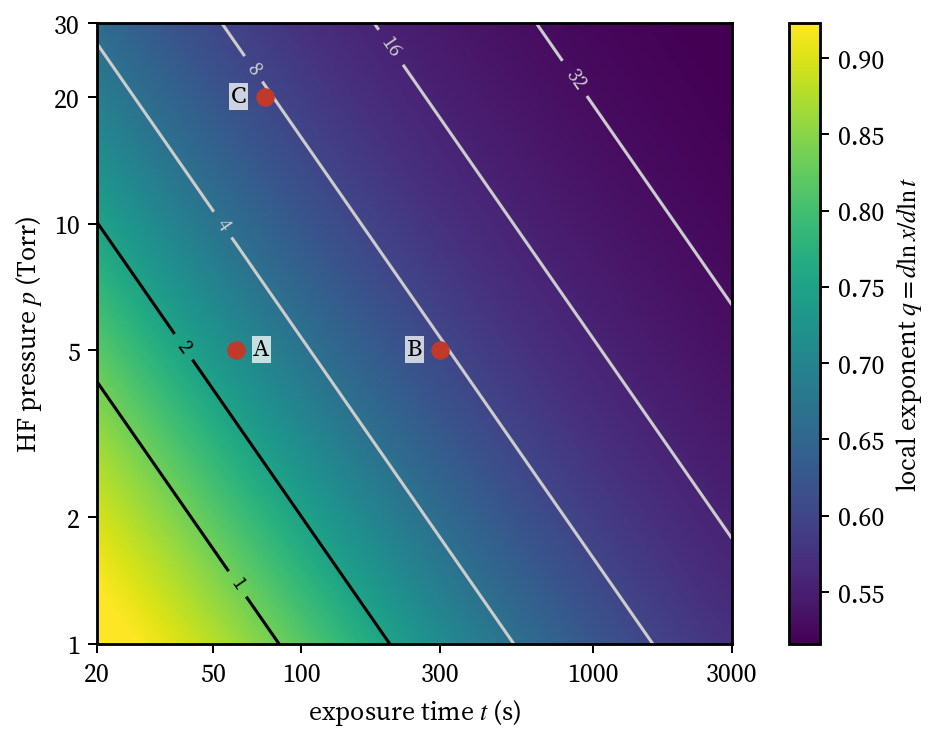

**Exercise**

HF gas converts the surface of alumina to aluminium fluoride. To continue, HF must enter the fluoride film, diffuse across it and react at the buried oxide. The map comes from a growth model with these three resistances in series and dissolved HF in proportion to the gas pressure. Its parameters are round illustrative values, not measured ones. Lines are labelled with the fluoride thickness $x$ in nm, grown from a bare surface at constant pressure; colour gives the local exponent $q$.

1. A run follows the recipe of point A to its end. The pressure is then switched at once to that of point C. How much longer must the exposure last for the film to become as thick as at B?
2. In another run, with the recipe of B, the pressure is 10 % too high throughout. By what percentage does the final thickness change?
3. What share of the total resistance is due to diffusion when the film of B is finished?

**Solution**

**1.** Follow the line labelled 2 from the left edge to the bottom edge. The pressure falls from 10 to 1 Torr while the time rises from 20 to about 200 s: a factor of ten each. The other lines are parallel, so thickness depends only on the dose $pt$.

The model shows why. At a given thickness the growth rate is proportional to $p$, so each interval adds $p\,dt$ to the dose, even if the pressure changes on the way. The doses are

- A: $5\times60=300$ Torr s
- B: $5\times300=1500$ Torr s

The missing 1200 Torr s, supplied at 20 Torr, take **60 s**.

Point C confirms the target: $20\times75=1500$ Torr s, on the same thickness line as B would be. The first minute at A's pressure was worth only 15 s at C's.

**2.** The colour bar describes a response to time, but since $x$ depends on $pt$ alone, $q$ is also the exponent for pressure. The colour at B corresponds to $q\approx0.60$, so

$$1.10^{0.60}\approx1.06,$$

a film about **6 % thicker**. Compare the colour at A: there the same pressure error would matter more.

**3.** Entry and reaction give a fixed resistance, while diffusion gives one proportional to $x$. At constant pressure the growth rate is therefore $B/(A+2x)$, with constants $A$ and $B$, and the diffusion share is $2x/(A+2x)$. Integration from a bare surface gives $x^2+Ax=Bt$, hence

$$q=\frac{t}{x}\frac{dx}{dt}=\frac{x+A}{2x+A},\qquad \frac{2x}{2x+A}=2(1-q).$$

At B this is $2(1-0.60)=0.80$: diffusion supplies about **80 %** of the resistance. The colour thus reveals what limits growth, without any value for the diffusion constant.